\section*{Question}

\textbf{How large is the current-density overshoot while a tilted wafer enters a plating bath?}

A wafer of diameter 150 mm with a nickel seed layer enters the bath tilted, edge first, with the current already on. The waterline advances along the face at 30 mm/s. The current is set to the value meant for the whole wafer, so at first it passes through a small wetted patch. How does the mean current density on that patch depend on time, and how should the current be ramped to hold it constant? Does the resistance of the seed limit the overshoot?

\section*{Answer}

At early times the wetted area grows as $t^{3/2}$. A constant total current therefore gives a mean density proportional to $t^{-3/2}$, and a constant mean density requires a current rising as $t^{3/2}$. The eight problems below derive these laws, bound their error and apply them to your wafer.

\textbf{Premises and notation.} The wafer is a flat disk of radius $R$, held at a fixed angle $\theta$ to the horizontal, with $0<\theta\le\pi/2$, and lowered at a constant vertical speed $v$. The bath surface is a fixed horizontal plane, without meniscus or waves, and every point of the face below it is wetted. All current passes through the wetted part of the seeded face; the back, the edge and the contacts are insulated from the bath. Cathodic currents are counted positive. The lowest point of the face, called the leading point, touches the bath at $t=0$.

The target current density is $j_0$, and the current that gives this density on the fully immersed wafer is $I_0=\pi R^2j_0$.

\subsection*{Problem 1. The wetted area}

Find the wetted area $A$ at any time during entry, and the wetted fraction $f=A/(\pi R^2)$.

\textbf{Solution.} Let $y$ be the distance from the leading point, measured in the face along the diameter of steepest slope. A point at $y$ lies a height $y\sin\theta$ above the leading point, which is at a depth $vt$. The waterline is therefore the straight chord at $y=x$, where
\begin{equation}
x=ut,\qquad u=\frac{v}{\sin\theta}.
\end{equation}
The speed that matters is $u$, the speed along the face. Entry ends at $x=2R$, so we define the entry time and a reduced time by
\begin{equation}
t_e=\frac{2R}{u},\qquad \xi=\frac{t}{t_e}=\frac{x}{2R},\qquad 0\le\xi\le1 .
\end{equation}
The chord at $y$ lies a distance $|R-y|$ from the centre. By Pythagoras' theorem its length is
\begin{equation}
w(y)=2\sqrt{R^2-(R-y)^2}=2\sqrt{y(2R-y)} .
\label{eq:chord}
\end{equation}
The wetted area is the integral of $w$ from $0$ to $x$. Substitute $y=R(1-\cos\beta)$, so that $w=2R\sin\beta$ and $dy=R\sin\beta\,d\beta$. With $\cos\gamma=1-x/R$,
\begin{equation}
A=2R^2\int_0^{\gamma}\sin^2\beta\,d\beta=R^2(\gamma-\sin\gamma\cos\gamma).
\end{equation}
Since $\cos\gamma=1-2\xi$ and $\sin\gamma=2\sqrt{\xi(1-\xi)}$, the wetted fraction is
\begin{equation}
f(\xi)=\frac{1}{\pi}\left[\arccos(1-2\xi)-2(1-2\xi)\sqrt{\xi(1-\xi)}\right].
\label{eq:f}
\end{equation}
Its derivative is $f'(\xi)=(8/\pi)\sqrt{\xi(1-\xi)}$, so $f$ rises monotonically from $0$ to $1$. The derivative is symmetric about $\xi=1/2$, which gives $f(\xi)+f(1-\xi)=1$ and $f(1/2)=1/2$.

\subsection*{Problem 2. The early law and its error}

Find the leading behaviour of $A$ for $x\ll2R$, and bound the error made by keeping that term alone.

\textbf{Solution.} Write \eqref{eq:chord} as $w=2\sqrt{2Ry}\,\sqrt{1-y/(2R)}$ and put $y=xs$ in the area integral. The area then factorises:
\begin{equation}
A=\frac43\sqrt{2R}\,x^{3/2}\,g(\xi),\qquad
g(\xi)=\frac32\int_0^1\sqrt{s}\,\sqrt{1-\xi s}\;ds .
\label{eq:factor}
\end{equation}
Because $g(0)=1$, the early area is
\begin{equation}
A\simeq\frac43\sqrt{2R}\,(ut)^{3/2}\qquad(t\ll t_e).
\label{eq:early}
\end{equation}
One power of $x$ in this law comes from the depth of the patch, and half a power from its width $2\sqrt{2Rx}$. Dividing \eqref{eq:factor} by $\pi R^2$ gives
\begin{equation}
f(\xi)=\frac{16}{3\pi}\,\xi^{3/2}g(\xi).
\label{eq:fg}
\end{equation}
The integrand of $g$ falls as $\xi$ grows, so $g$ decreases monotonically. Its final value follows from $f(1)=1$ and is $g(1)=3\pi/16$.

For the error, use $1-z\le\sqrt{1-z}\le1-z/2$, which squaring confirms for $0\le z\le1$. Set $z=\xi s$ and note that $\frac32\int_0^1s^{3/2}\,ds=\frac35$. Then, throughout entry,
\begin{equation}
1-\frac35\,\xi\;\le\;g(\xi)\;\le\;1-\frac{3}{10}\,\xi .
\label{eq:bounds}
\end{equation}
The upper bound is also the first-order Taylor expansion of $g$. The early law \eqref{eq:early} thus overestimates the area, by a fraction that tends to $3\xi/10$ at small $\xi$.

\subsection*{Problem 3. Entry at constant total current}

An ideal source drives the current $I_0$ throughout entry. Find the mean current density, and the time at which it has fallen to a chosen multiple $M_*>1$ of the target.

\textbf{Solution.} The mean density is the surface integral of the local density divided by the wetted area. By conservation of charge that integral is the total current $I$, however the current is distributed. Define the mean density $\bar\jmath$ and the overshoot factor $M$ by
\begin{equation}
\bar\jmath=\frac{I}{A},\qquad M=\frac{\bar\jmath}{j_0}=\frac{I/I_0}{f(\xi)} .
\label{eq:M}
\end{equation}
For $I=I_0$, equations \eqref{eq:factor} and \eqref{eq:fg} give
\begin{equation}
\bar\jmath=\frac{3I_0}{4\sqrt{2R}\,(ut)^{3/2}\,g(\xi)},\qquad
M=\frac{1}{f(\xi)}=\frac{3\pi}{16}\,\frac{\xi^{-3/2}}{g(\xi)} .
\label{eq:const}
\end{equation}
At early times $g\to1$, and the overshoot is
\begin{equation}
\boxed{\;M\simeq\frac{3\pi}{16}\left(\frac{t_e}{t}\right)^{3/2}\;}
\label{eq:over}
\end{equation}
The ratio of this expression to the full one is $g$. By \eqref{eq:bounds} it falls short of the full value by a fraction between $3\xi/10$ and $3\xi/5$. The largest local density is at least the mean, so \eqref{eq:over} is also a lower bound on the largest local overshoot.

The overshoot reaches $M_*$ at the time $t_*$ that solves $f(t_*/t_e)=1/M_*$. Since $g\le1$,
\begin{equation}
t_*\ge t_e\left(\frac{3\pi}{16M_*}\right)^{2/3}.
\label{eq:tstar}
\end{equation}
If the current is switched on at $t_*$ instead of at first contact, $M_*$ is the peak overshoot. For $M_*=2$ this means waiting until half the wafer is wet.

In \eqref{eq:const}, $M$ depends on time through $\xi=x/(2R)$ alone. Faster entry therefore shortens the overshoot in proportion to $1/u$ and leaves its size at a given immersed depth unchanged.

\subsection*{Problem 4. The current that holds the mean density constant}

Find the current $I(t)$ that keeps $\bar\jmath=j_0$, and its largest rate of rise. Then find which ramps of the form $I=I_0\xi^n$, with $n>0$, avoid an overshoot.

\textbf{Solution.} Setting $M=1$ in \eqref{eq:M} gives $I=I_0f(t/t_e)$. With \eqref{eq:early} for the early part,
\begin{equation}
\boxed{\;I(t)=I_0\,f(t/t_e)\simeq\frac43\,j_0\sqrt{2R}\,(ut)^{3/2}\;}
\label{eq:ramp}
\end{equation}
where the last form holds for $t\ll t_e$. The area grows at the rate $dA/dt=u\,w(ut)$, so
\begin{equation}
\frac{dI}{dt}=j_0\,u\,w(ut)\le2Ru\,j_0 .
\label{eq:slew}
\end{equation}
The ramp starts and ends with zero slope, and it is steepest when the waterline crosses the centre.

For the power-law ramps, \eqref{eq:M} and \eqref{eq:fg} give
\begin{equation}
M=\frac{3\pi}{16}\,\frac{\xi^{\,n-3/2}}{g(\xi)} .
\end{equation}
For $n<3/2$ this diverges as $t\to0$. In particular, a linear ramp leaves an overshoot proportional to $t^{-1/2}$. For $n\ge3/2$ we have $\xi^{n-3/2}\le1$ and $g\ge3\pi/16$, so $M\le1$ throughout entry. Hence $3/2$ is the smallest exponent that avoids an overshoot.

Two ramps with this exponent must be distinguished. The ramp $I_0\xi^{3/2}$ ends at the correct current, and its mean density rises monotonically from $3\pi/16=0.589$ of the target to the target. The early form in \eqref{eq:ramp} starts at the correct density, but if continued it gives $M=1/g$, which reaches $16/(3\pi)=1.70$ at the end of entry. Holding $M=1$ all the way requires the full function \eqref{eq:f}.

\subsection*{Problem 5. The voltage across a resistive seed}

The seed is a uniform sheet of sheet resistance $R_s$ covering both the wet and the dry part of the face. Its whole rim is held at one potential. Assume that the current enters uniformly over the wetted patch. Bound the voltage drop in the seed during entry at constant current.

\textbf{Solution.} Let $\phi$ be the potential of the seed relative to the rim. Conventional current enters from the bath and flows to the rim, with a current per unit width $-\nabla\phi/R_s$. Conservation of charge gives
\begin{equation}
\nabla^2\phi=\begin{cases}-R_s\bar\jmath, & y<x,\\ 0, & y>x,\end{cases}
\qquad \phi=0\ \text{on the rim}.
\end{equation}
Introduce a comparison function that depends on $y$ alone:
\begin{equation}
\psi(y)=\begin{cases}R_s\bar\jmath\,\left(xy-\tfrac12y^2\right), & y\le x,\\[2pt] \tfrac12R_s\bar\jmath\,x^2, & y\ge x.\end{cases}
\end{equation}
It is continuous at the waterline, as is its slope, and it has the same Laplacian as $\phi$. The difference $\psi-\phi$ is therefore harmonic on the disk. This difference is non-negative on the rim, so by the maximum principle it is non-negative everywhere. The same principle gives $\phi\ge0$, because $\nabla^2\phi\le0$. Inserting $\bar\jmath=I_0/A$ and \eqref{eq:factor}, we obtain
\begin{equation}
0\le\phi\le\frac{R_sI_0x^2}{2A}=\frac38\,R_sI_0\,\frac{\xi^{1/2}}{g(\xi)} .
\label{eq:seed}
\end{equation}
The seed drop thus vanishes at least as fast as $t^{1/2}$ at first contact, while the mean density diverges. Under these premises the seed resistance does not cut off the early overshoot: the factor $x^2$ in the bound shrinks faster than $\bar\jmath$ grows.

At full immersion the solution is $\phi=R_sj_0(R^2-\rho^2)/4$, where $\rho$ is the distance from the centre. The drop from centre to rim is then $R_sI_0/(4\pi)$.

\subsection*{Problem 6. A supply with a voltage limit}

Represent the cell by a lumped model in which the voltage in excess of the equilibrium cell voltage is
\begin{equation}
V=r\,\bar\jmath+R_cI .
\end{equation}
Here $r$ is an interface resistance times area and $R_c$ is a series resistance standing for the ohmic drops; both are assumed constant. The supply delivers $I_0$ when this needs no more than a limit $V_m$, and otherwise holds $V=V_m$. Assume $V_m>rj_0+R_cI_0$. Find the peak density and the time at which constant current begins.

\textbf{Solution.} At the voltage limit, $I=\bar\jmath A$ gives $\bar\jmath=V_m/(r+R_cA)$. The supply delivers the smaller of the two currents, so
\begin{equation}
\bar\jmath=\min\left(\frac{V_m}{r+R_cA},\;\frac{I_0}{A}\right).
\end{equation}
Both expressions decrease as $A$ grows. The peak therefore occurs at first contact, where
\begin{equation}
M_{\mathrm{peak}}=\frac{V_m}{rj_0}.
\label{eq:peak}
\end{equation}
The two expressions are equal at the area $A_c$, reached at the time $t_c$, where
\begin{equation}
A_c=\frac{rI_0}{V_m-R_cI_0},\qquad f(t_c/t_e)=\frac{A_c}{\pi R^2}.
\label{eq:cross}
\end{equation}
The assumed inequality makes $A_c<\pi R^2$, so constant current begins before entry ends. In this model \eqref{eq:const} holds for $t_c\le t\le t_e$, and the power law \eqref{eq:over} holds for $t_c\le t\ll t_e$. The ramp \eqref{eq:ramp} needs at most $rj_0+R_cI_0$ and stays below the voltage limit.

\subsection*{Problem 7. The charge deposited during entry}

Assume again that the density is uniform over the wetted patch at each instant. Find the charge per area $q$ received during entry at the position $\eta=y/(2R)$, for constant current and for the ramp \eqref{eq:ramp}.

\textbf{Solution.} The point is wetted at $t=\eta t_e$ and receives the density $j_0M$ from then on, so
\begin{equation}
q(\eta)=j_0t_e\int_\eta^1M(\xi)\,d\xi .
\end{equation}
For an ideal source of constant current this becomes
\begin{equation}
q(\eta)=j_0t_e\int_\eta^1\frac{d\xi}{f(\xi)}\simeq\frac{3\pi}{8}\,j_0t_e\,\eta^{-1/2},
\label{eq:qconst}
\end{equation}
where the last form is the leading term as $\eta\to0$. It comes from integrating \eqref{eq:over}; by \eqref{eq:bounds} the rest of the integrand is of order $\xi^{-1/2}$, and its integral stays bounded. With the voltage limit of Problem 6, the integral in \eqref{eq:qconst} applies to points with $\eta\ge t_c/t_e$.

For the ramp, $M=1$ and
\begin{equation}
q(\eta)=j_0t_e\,(1-\eta).
\label{eq:qramp}
\end{equation}
By Faraday's law, at constant current efficiency and constant deposit density, the thickness is proportional to $q$. Constant current therefore builds a ridge at the leading edge. The ramp replaces the ridge by a linear wedge, which remains because the leading edge is plated for longer. Uniform plating after entry adds the same charge per area everywhere and leaves these differences unchanged.

The total charge passed during entry is $I_0t_e$ at constant current. For the ramp it is $I_0t_e/2$, because the symmetry found in Problem 1 gives $\int_0^1f\,d\xi=1/2$.

\subsection*{Problem 8. The 150 mm wafer entering at 30 mm/s}

Apply the results to the nickel-seeded wafer, with $u=$ 30 mm/s along the face. Take as assumed model parameters a target density $j_0=$ 10 mA/cm$^2$, a sheet resistance $R_s=$ 0.5 $\Omega$ per square, $r=$ 20 $\Omega\,$cm$^2$, $R_c=$ 1 $\Omega$ and $V_m=$ 20 V. Find the overshoot, the ramp, the seed drop and the charge deposited.

\textbf{Solution.} The times and overshoot factors for an ideal source follow from $R$ and $u$ alone. The currents, voltages, charges and the cut-off rest on the assumed parameters, so they describe the model and are not properties of nickel.

The radius is $R=$ 75 mm, the area is 177 cm$^2$, and entry takes $t_e=$ 5 s. The full current is $I_0=$ 1.77 A. With $\tau$ the time in units of 1 s, the early laws are
\begin{equation}
\begin{aligned}
A&\simeq 26.8\;\tau^{3/2}\ \mathrm{cm^2},\\
\bar\jmath&\simeq 65.9\;\tau^{-3/2}\ \mathrm{mA/cm^2}&&\text{at constant current},\\
I&\simeq 0.268\;\tau^{3/2}\ \mathrm{A}&&\text{at constant mean density}.
\end{aligned}
\end{equation}
The table gives the overshoot at constant current from the full formula \eqref{eq:const} and from the early law \eqref{eq:over}. Its last column is the current $I_0f$ that holds the mean density at $j_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $x$ (mm) & $A$ (cm$^2$) & $M$, full & $M$, early & $I_0f$ (A)\\
\hline
0.25 & 7.50 & 3.30 & 53.5 & 52.7 & 0.0330\\
0.5 & 15 & 9.20 & 19.2 & 18.6 & 0.0920\\
1 & 30 & 25.2 & 7.02 & 6.59 & 0.252\\
2.5 & 75 & 88.4 & 2 & 1.67 & 0.884\\
4 & 120 & 152 & 1.17 & 0.823 & 1.52\\
\hline
\end{tabular}
\end{center}

The early law is low by 1.5\% at 0.25 s and by 6.2\% at 1 s, both within the bounds \eqref{eq:bounds}. The overshoot falls to $M_*=$ 10 at $t_*=$ 0.782 s, for which \eqref{eq:tstar} gives the lower bound 0.757 s. It stays above 2 until 2.50 s.

With the assumed voltage limit, \eqref{eq:peak} gives a peak overshoot of 100. By \eqref{eq:cross}, constant current begins at $A_c=$ 1.94 cm$^2$, or $t_c=$ 0.175 s. This is earlier than the first row of the table, so the limit changes none of its entries.

A nearly flat stretch just below $M=$ 100 replaces the divergence of the ideal source when the supply is limited to 20 V, and it joins the constant-current curve at $t_c$. The figure shows $M$ against time on logarithmic axes for this wafer at $u=$ 30 mm/s, with the assumed $j_0$, $r$ and $R_c$. The full curve follows the early law, a straight line of slope $-3/2$, through the first part of entry, then bends above it to reach $M=1$ at 5 s.

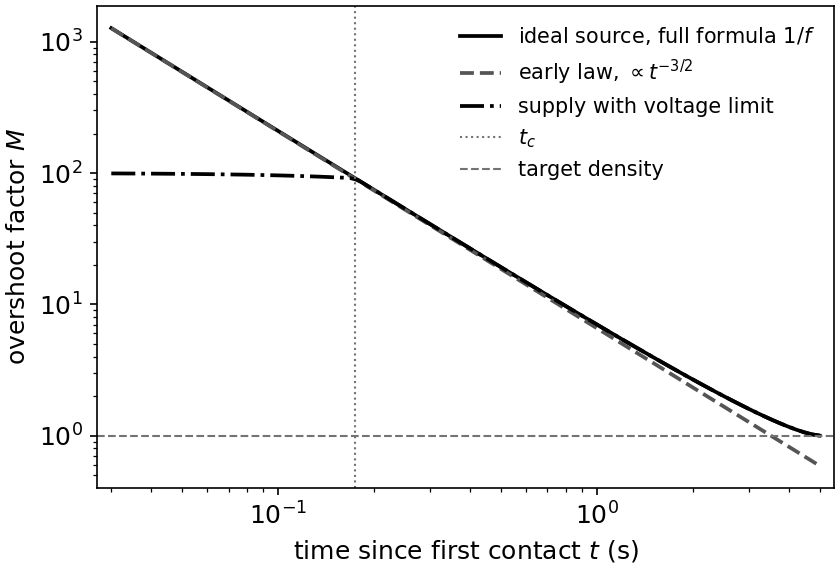

At 0.25 s the bound \eqref{eq:seed} on the seed drop is 75.2 mV. This is less than a hundredth of the interface voltage $r\bar\jmath=$ 10.7 V at the same instant. At full immersion the drop from centre to rim is 70.3 mV.

A point 7.50 mm from the leading point along the diameter is wetted at 0.25 s. At constant current, the integral in \eqref{eq:qconst} gives it 223 mC/cm$^2$ more than the last point to be wetted. With the ramp, \eqref{eq:qramp} gives an excess of 47.5 mC/cm$^2$, smaller by a factor of 4.69.

To hold the mean density at 10 mA/cm$^2$, the current must therefore follow $I_0f(t/t_e)$. It starts as $0.268\,\tau^{3/2}$ A, rises most steeply at 2.50 s, where \eqref{eq:slew} gives 0.450 A/s, and levels off at 1.77 A when entry ends at 5 s.